## Logarithmic flux peaking in an axial channel

### Premises and result

A uniform parallel beam of positive ions enters a crystal along an atomic axis. Let $\mathbf r$ and $\mathbf p$ be the position and momentum of an ion in the plane normal to the axis, $M$ its mass, and $U(\mathbf r)$ the continuum potential of the atomic strings, averaged along the axis. The potential is lowest in the open part of the channel and highest at the strings. The transverse energy is

$$E=\frac{p^2}{2M}+U(\mathbf r).$$

One channel occupies a cell of area $A_0$ in the transverse plane. Positions in equivalent cells are folded back into this one, so that opposite edges of the cell are identified. Let $A(E)$ be the area of the part of the cell where $U<E$. It is taken to grow continuously and strictly from $0$ at the potential minimum to $A_0$ at the potential maximum. For a point $\mathbf r$, the symbol $A$ without argument means $A(U(\mathbf r))$, the area enclosed by the equipotential through that point.

Four further premises hold throughout:

1. Ions enter with $\mathbf p=0$, and the surface gives them no transverse momentum.
2. Each ion keeps its transverse energy.
3. All ions share one longitudinal speed, so that relative flux equals relative density in the transverse plane.
4. The depth is large enough for statistical equilibrium at each transverse energy.

The flux $F$, relative to that of a uniform beam with the same number of ions per cell, is then

$$\boxed{F=\ln\frac{A_0}{A}},\qquad \frac{1}{A_0}\int_0^{A_0}F\,dA=1 .$$

### First derivation: filling of phase space

**Ions of one transverse energy.** Statistical equilibrium is here taken to mean that ions with transverse energies between $E$ and $E+dE$ fill the corresponding shell of the four-dimensional transverse phase space uniformly. Their density at $\mathbf r$ is then proportional to the area that the shell covers in the momentum plane at that point. Where $U(\mathbf r)<E$, the shell is a ring between the radii $\sqrt{2M(E-U)}$ and $\sqrt{2M(E+dE-U)}$, with area

$$\pi\,2M(E+dE-U)-\pi\,2M(E-U)=2\pi M\,dE .$$

The potential has cancelled. Points with $E<U<E+dE$ form a rim whose area in the cell vanishes as $dE\to0$, and the momentum area there is at most $2\pi M\,dE$. In this limit the ions are therefore spread evenly over the accessible area, and the probability density for one ion is

$$P(\mathbf r\,|\,E)=\begin{cases}1/A(E), & U(\mathbf r)<E,\\ 0, & U(\mathbf r)>E.\end{cases}$$

**Sum over entrance points.** An ion that enters at $\mathbf r_{\rm in}$ with $\mathbf p=0$ has $E=U(\mathbf r_{\rm in})$. Its accessible area is the area $A'$ enclosed by the equipotential through its entrance point. The beam is uniform at the surface, so the fraction of ions that enter inside this equipotential is $A'/A_0$, and the fraction belonging to the interval $dA'$ is $dA'/A_0$.

A point on the equipotential enclosing $A$ is reached by the ions with $A'>A$. The density there, per ion in the cell, is

$$n(\mathbf r)=\int_A^{A_0}\frac{dA'}{A_0}\,\frac1{A'}=\frac1{A_0}\ln\frac{A_0}{A}.$$

A uniform beam has the density $1/A_0$. Division by it gives $F=\ln(A_0/A)$.

**Spatial mean.** With $a=A/A_0$,

$$\frac1{A_0}\int_0^{A_0}\ln\frac{A_0}{A}\,dA=-\int_0^1\ln a\,da=\bigl[a-a\ln a\bigr]_0^1=1 .$$

The peak thus redistributes the ions and conserves their number.

### Second derivation: force balance and moments

**Ions of one transverse energy.** Statistical equilibrium is now taken to mean that the distribution is stationary and that the transverse momenta at each point have no preferred direction. The accessible region is taken to be connected. No uniform filling of phase space is presupposed.

Let $f(\mathbf r,\mathbf p)$ be the distribution of the ions with transverse energy $E$, and $\nu(\mathbf r)$ their density, normalised to one ion. Stationary motion in the potential obeys

$$\sum_j\frac{p_j}{M}\frac{\partial f}{\partial r_j}-\sum_j\frac{\partial U}{\partial r_j}\frac{\partial f}{\partial p_j}=0 .$$

Multiplication by $p_i$ and integration over momentum, by parts in the second term, gives the balance of forces

$$\sum_j\frac{\partial}{\partial r_j}\left(\nu\,\frac{\langle p_ip_j\rangle}{M}\right)+\nu\,\frac{\partial U}{\partial r_i}=0 .$$

At a given point every ion of this group has $p^2=2M(E-U)$. Since the two transverse directions are equivalent, $\langle p_x^2\rangle=\langle p_y^2\rangle=p^2/2$ and $\langle p_xp_y\rangle=0$. Hence

$$\frac{\langle p_ip_j\rangle}{M}=(E-U)\,\delta_{ij}.$$

Insertion in the force balance yields

$$\nabla\bigl[\nu(E-U)\bigr]+\nu\nabla U=(E-U)\nabla\nu=0 .$$

Inside the accessible region $E-U>0$, so $\nabla\nu=0$. The region is connected, and normalisation fixes the constant at $\nu=1/A(E)$.

**Moments of the enclosed area.** Let $\alpha=A/A_0$ refer to the equipotential on which an ion is found at depth, and $\alpha_{\rm in}$ to the one on which it entered. Uniform entrance makes $\alpha_{\rm in}$ uniformly distributed between 0 and 1. The constant density $\nu$ makes $\alpha$ uniformly distributed between 0 and $\alpha_{\rm in}$. For $k=0,1,2,\dots$ it follows that

$$\langle\alpha^k\,|\,\alpha_{\rm in}\rangle=\frac1{\alpha_{\rm in}}\int_0^{\alpha_{\rm in}}a^k\,da=\frac{\alpha_{\rm in}^k}{k+1},\qquad \langle\alpha_{\rm in}^k\rangle=\frac1{k+1},$$

and therefore

$$\langle\alpha^k\rangle=\frac1{(k+1)^2}.$$

The density of each energy group is constant inside an equipotential and zero outside. The total density is thus a function of $a=A/A_0$ alone. A uniform beam would have unit probability density in $a$, so the probability density of $\alpha$ is the relative flux $F(a)$ itself:

$$\int_0^1a^kF(a)\,da=\frac1{(k+1)^2}.$$

**Recovery of the flux.** Differentiation of $\int_0^1a^s\,da=1/(s+1)$ with respect to $s$ gives

$$\int_0^1a^s\,(-\ln a)\,da=\frac1{(s+1)^2}.$$

At $s=k$ these are the required moments. By Hausdorff's uniqueness theorem, a probability distribution on the interval from 0 to 1 is determined by its moments, so $F(a)=-\ln a$ for almost every $a$. Moreover, $F$ cannot increase with $a$, because every energy group that reaches an equipotential also reaches those inside it. A monotonic function that agrees almost everywhere with a continuous one agrees with it at every interior point. Hence $F=\ln(A_0/A)$ for $0<A<A_0$. The moment $k=0$ is the spatial mean, equal to 1.

### Consequence for an interstitial impurity

The flux exceeds that of a uniform beam where $A<A_0/e$. It diverges at the potential minimum, but its mean over the region inside any equipotential is finite:

$$\overline F(A)=\frac1A\int_0^A\ln\frac{A_0}{A'}\,dA'=1+\ln\frac{A_0}{A}.$$

Consider a model semiconductor with an assumed cell area $A_0$ of 0.15 nm². Interstitial impurity atoms sit on an equipotential with an assumed enclosed area $A$ of 0.01 nm². The relative flux at these atoms is $F=$ 2.71.

Let the yield of close encounters per impurity atom be proportional to the local flux. An evaluation that presumes a uniform beam then overstates the areal density by the factor $F$. For a given apparent density of 10¹⁵ cm⁻², the corrected density is 3.69 × 10¹⁴ cm⁻². If the atoms are instead spread evenly over the region inside the same equipotential, the divisor is $\overline F=$ 3.71, and the corrected density is 2.70 × 10¹⁴ cm⁻². These values belong to the model, since they rest on its assumed areas.

The relative flux, both the local value $F$ and the mean $\overline F$ inside the equipotential, is plotted against the enclosed area fraction $A/A_0$, with the impurity equipotential of the model marked at $A/A_0=$ 0.0667. The local flux falls below that of a uniform beam at $A=A_0/e$ and vanishes at $A=A_0$, whereas the mean stays above the uniform value until the region fills the whole cell.

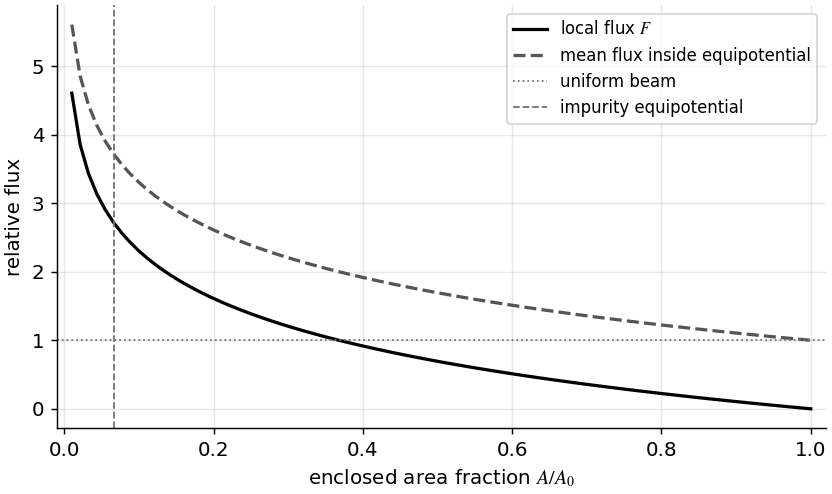

### What each route assumes

Both routes use the common premises: uniform parallel entrance, conserved transverse energy, one longitudinal speed, and an enclosed area that grows continuously with potential. They differ in how equilibrium enters.

| | First derivation | Second derivation |
|---|---|---|
| Meaning of equilibrium | Each energy shell in phase space is uniformly filled | The distribution is stationary and its momenta are locally isotropic |
| Accessible region | Filled as a whole, by premise | Connected |
| Origin of the even spread | Momentum area of the shell is independent of $U$ | Force balance requires $\nabla\nu=0$ |
| Origin of the logarithm | Integral over entrance equipotentials | Moments and their uniqueness |

For a connected accessible region the two meanings of equilibrium are equivalent. A uniformly filled shell is stationary, because Hamiltonian motion conserves phase-space volume and energy, and its momenta are isotropic at each point. Conversely, stationarity and isotropy give a constant $\nu$, and a constant density with isotropic momenta of fixed magnitude at each point fills the shell uniformly.

Both routes also use the two dimensions of the transverse plane. In the first, the area of a momentum disc is linear in kinetic energy, which removes $U$ from the shell. In the second, each of two equivalent directions carries half of $p^2$, which makes the terms in $\nabla U$ cancel.